\textbf{Lecturer.} The attempt below is wrong: it applies the $z^{-3}$ level law below the retardation energy. We model HD on Ag(111) as a structureless particle of mass $m=3.02$~amu at height $z$ in a potential $-U(z)$ with the tail
\begin{equation}\label{tail}
U(z)=\frac{C_3}{z^3(1+z/\ell)},
\end{equation}
assuming $C_3=0.7$~eV\,\AA$^3$ and a retardation length $\ell=20$~nm. Levels of binding energy $\varepsilon>0$ obey the semiclassical condition $\sqrt{2m}\int\sqrt{U-\varepsilon}\,dz=\pi\hbar(v+\frac12)$, taken between turning points. We let the inner well enter solely through the noninteger threshold index $v_D=v(\varepsilon=0)$, so the derivative uses the tail down to $z=0$:
\begin{equation}\label{density}
-\frac{dv}{d\varepsilon}=\frac{\sqrt{2m}}{2\pi\hbar}\int_0^{z_t}\frac{dz}{\sqrt{U-\varepsilon}},\qquad U(z_t)=\varepsilon .
\end{equation}
Given a made-up level $v_0$ at $\varepsilon_0=0.05$~meV, how many lie above it?

\textbf{Student} (wrong attempt)\textbf{.} That level turns at $2.32$~nm, inside $\ell$, so I put $U=C_3/z^3$. Substituting $t=(z/z_t)^3$ gives, with $B$ the beta function,
\begin{equation}\label{cubic}
-\frac{dv}{d\varepsilon}=\frac{\sqrt{2m}\,B(\frac56,\frac12)\,C_3^{1/3}}{6\pi\hbar}\,\varepsilon^{-5/6}.
\end{equation}
Integrating from $\varepsilon=0$,
\begin{equation}\label{law}
\varepsilon^{1/6}=\frac{\pi\hbar\,(v_D-v)}{\sqrt{2m}\,B(\frac56,\frac12)\,C_3^{1/3}}.
\end{equation}
Hence $v_D-v_0=4.62$: four more levels, at $\varepsilon_k=\varepsilon_0[1-k/(v_D-v_0)]^6$, the last bound by $0.292$~neV. What gives that away as wrong?

\textbf{Lecturer.} Your last level turns at $(C_3/\varepsilon_4)^{1/3}=134$~nm, beyond $\ell$. There your $U$ exceeds Eq.~\eqref{tail} by a factor of $7.69$. The faulty line is ``integrating from $\varepsilon=0$''. Equation~\eqref{cubic} requires $z_t\ll\ell$, that is, $\varepsilon\gg\varepsilon_\ell=C_3/\ell^3=87.5$~neV.

\textbf{Student.} But $v_D$ is adjustable. Why can't it absorb retardation?

\textbf{Lecturer.} It absorbs a constant, whereas retardation changes the exponent. Put $x=z/\ell$, $\eta=\varepsilon/\varepsilon_\ell$, $w=1/[x^3(1+x)]$ and $\rho=\sqrt{2mC_3/\ell}/\hbar$. Integrate Eq.~\eqref{density} over energy first, at each $x$ from zero to the smaller of $\eta$ and $w$. Since $\sqrt w$ has the antiderivative $-2\sqrt{1+1/x}$,
\begin{equation}\label{mended}
\begin{aligned}
v_D-v&=\frac{\rho}{\pi}\,G(\eta),\qquad w(x_t)=\eta,\\
G(\eta)&=\int_0^{x_t}\left(\sqrt w-\sqrt{w-\eta}\right)dx+2\left(\sqrt{1+1/x_t}-1\right).
\end{aligned}
\end{equation}
For $\eta\ll1$ the turning point lies where $w\simeq x^{-4}$, and substituting $t=(z/z_t)^4$ in Eq.~\eqref{density} leads to
\begin{equation}
G\simeq\tfrac12B(\tfrac34,\tfrac12)\,\eta^{1/4}.
\end{equation}
Thus, within the semiclassical condition we both assumed, the tail of Eq.~\eqref{tail} gives $\varepsilon\propto(v_D-v)^4$ for $\eta\ll1$, and no choice of $v_D$ turns your sixth power into a fourth.

\textbf{Student.} Yet my law must survive for $\eta\gg1$, where the two tails agree out to the turning point.

\textbf{Lecturer.} It does, with a shifted index. The action at threshold samples all distances, and retardation reduces it, in units of $\hbar\rho$, by
\begin{equation}
\int_0^\infty\left(x^{-3/2}-\sqrt w\right)dx=2 .
\end{equation}
So $G-B(\frac56,\frac12)\,\eta^{1/6}\to-2$ as $\eta\to\infty$. In that limit Eq.~\eqref{law} holds with $v_D+2\rho/\pi$ in place of $v_D$: it extrapolates to a false threshold.

\textbf{Student.} Does that change my count?

\textbf{Lecturer.} Yes. With $\rho=2.25$ and $\eta=571$ for the given level, Eq.~\eqref{mended} yields $v_D-v_0=3.48$ instead of $4.62$. Setting $v=v_0+k$ and solving for $\eta$ gives the model's semiclassical binding energies:

\begin{center}
\begin{tabular}{cccc}
$k$ & wrong ($\mu$eV) & mended ($\mu$eV) & wrong/mended\\
\hline
1 & $11.6$ & $10.2$ & $1.14$\\
2 & $1.66$ & $1.01$ & $1.65$\\
3 & $0.0929$ & $0.00873$ & $10.7$\\
4 & $2.92 \times 10^{-4}$ & no level & --
\end{tabular}
\end{center}

The relative error grows toward threshold. Your third binding energy exceeds the mended semiclassical value by a factor of $10.7$, and the semiclassical model has three levels above $v_0$, not four.

Where does your extra level come from? The plot shows $v_D-v$ against binding energy for $\rho=2.25$, with the levels marked at unit steps down from the given one at $\varepsilon_0=0.05$~meV. The mended curve follows the $\varepsilon^{1/4}$ limit well below $\varepsilon_\ell$ and, well above it, approaches your law lowered by $2\rho/\pi=1.43$; at $\varepsilon_0$ your curve lies too high by 1.1, which makes room for one more step.

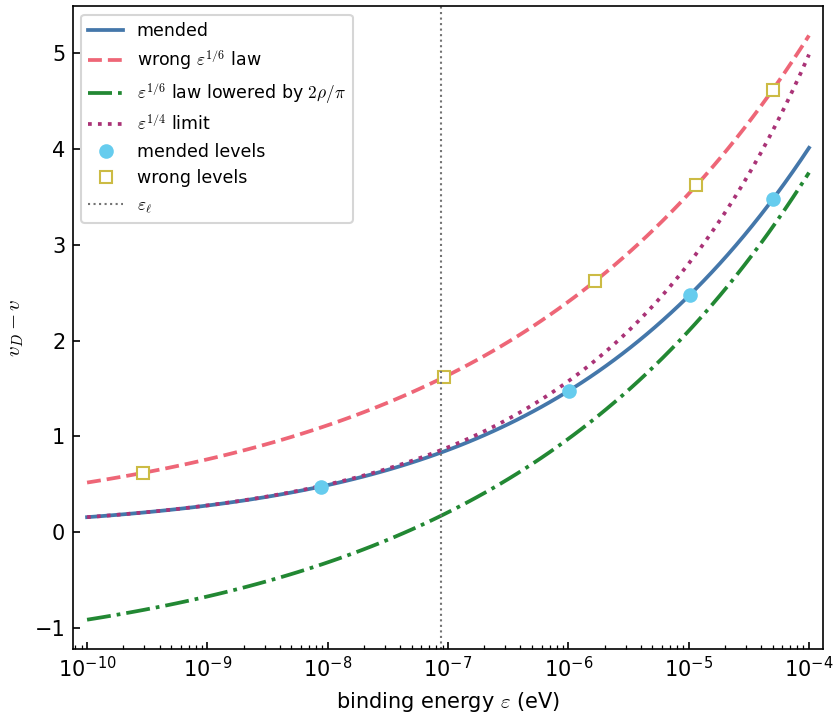

